# How to read an error-budget plot and choose a working range

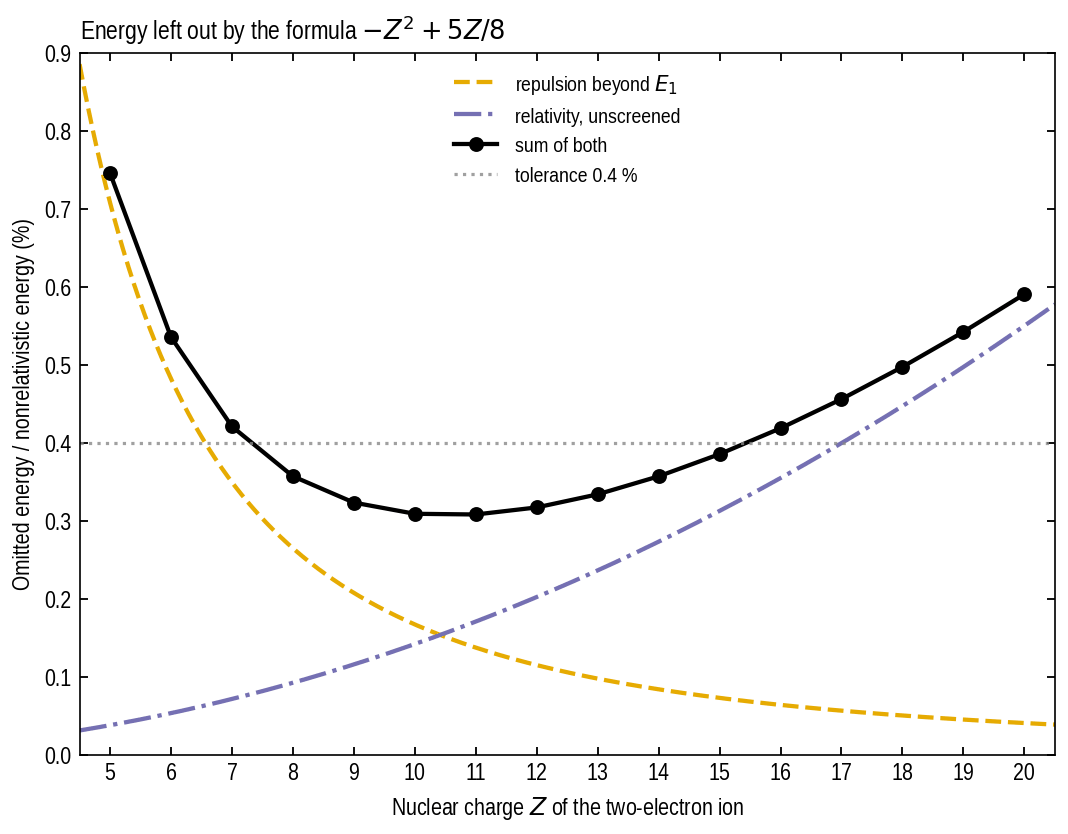

Suppose you need quick ground-state energies for ions with two electrons and nuclear charge $Z$. The formula $-Z^2+\tfrac58 Z$, in hartree, counts the attraction to the nucleus and the electrons' repulsion to first order ($E_1=\tfrac58$). You can accept an omission of 0.4 %. For which ions can you use it uncorrected?

**1. Check that the parts add.** The dashed curve is the calculated remainder of the repulsion energy, and the dash-dotted curve is an estimate of the leading relativistic shift. Both omitted terms lower the energy, so they cannot cancel. The black points are their sum.

**2. Read the range from the sum.** Find the unbroken run of eight black points below the dotted line. Its two ends are your working range.

Now look at the first ion beyond the upper end. Its dashed part is about 0.06 % and its dash-dotted part about 0.36 %. Each would pass alone, but together they make 0.42 %.

**3. Find the best setting.** The black points are lowest close to where the coloured curves cross. This is a consequence of their slopes. From $Z=10$ to $Z=20$ the dashed curve falls to about a quarter of its height, while the dash-dotted one rises about fourfold: roughly $Z^{-2}$ against $Z^{2}$.

In other plots of this type, the crossing may not mark the best setting. For parts $A\propto x^{-p}$ and $B\propto x^{q}$, the sum is lowest where $pA=qB$. If $A$ fell only as $1/x$ while $B$ rose as $x^2$, the best setting would have $A$ twice as large as $B$.

**4. Test the borderline cases.** The relativistic estimate is unscreened: it ignores how each electron shields the other from the nucleus. Shielding should make the shift smaller. For the ion in step 2, the excess over the tolerance is 0.02 %, so a cut of about $0.02/0.36\approx6\,\%$ in the relativistic part would bring it inside. Treat the ions just outside the range as undecided, and keep to the eight if you want a cautious choice.

**5. Choose the correction that pays.** If your ion lies outside the range, see which coloured curve is higher there. On the left, add the next repulsion term, a constant $-0.158$ hartree. On the right, add the relativistic shift, $-\alpha^2Z^4/4$ hartree with $\alpha\approx1/137$. At $Z=20$, the constant alone would remove only about 0.04 of the 0.59 percentage points, leaving the ion well above the line.

**6. Convert the percentage into your own unit.** At $Z=10$ the total energy is about 2555 eV in size, so an omission of 0.31 % is about 8 eV. That may suit a rough total energy. If your purpose sets a limit in eV, multiply each point by its ion's energy before you choose.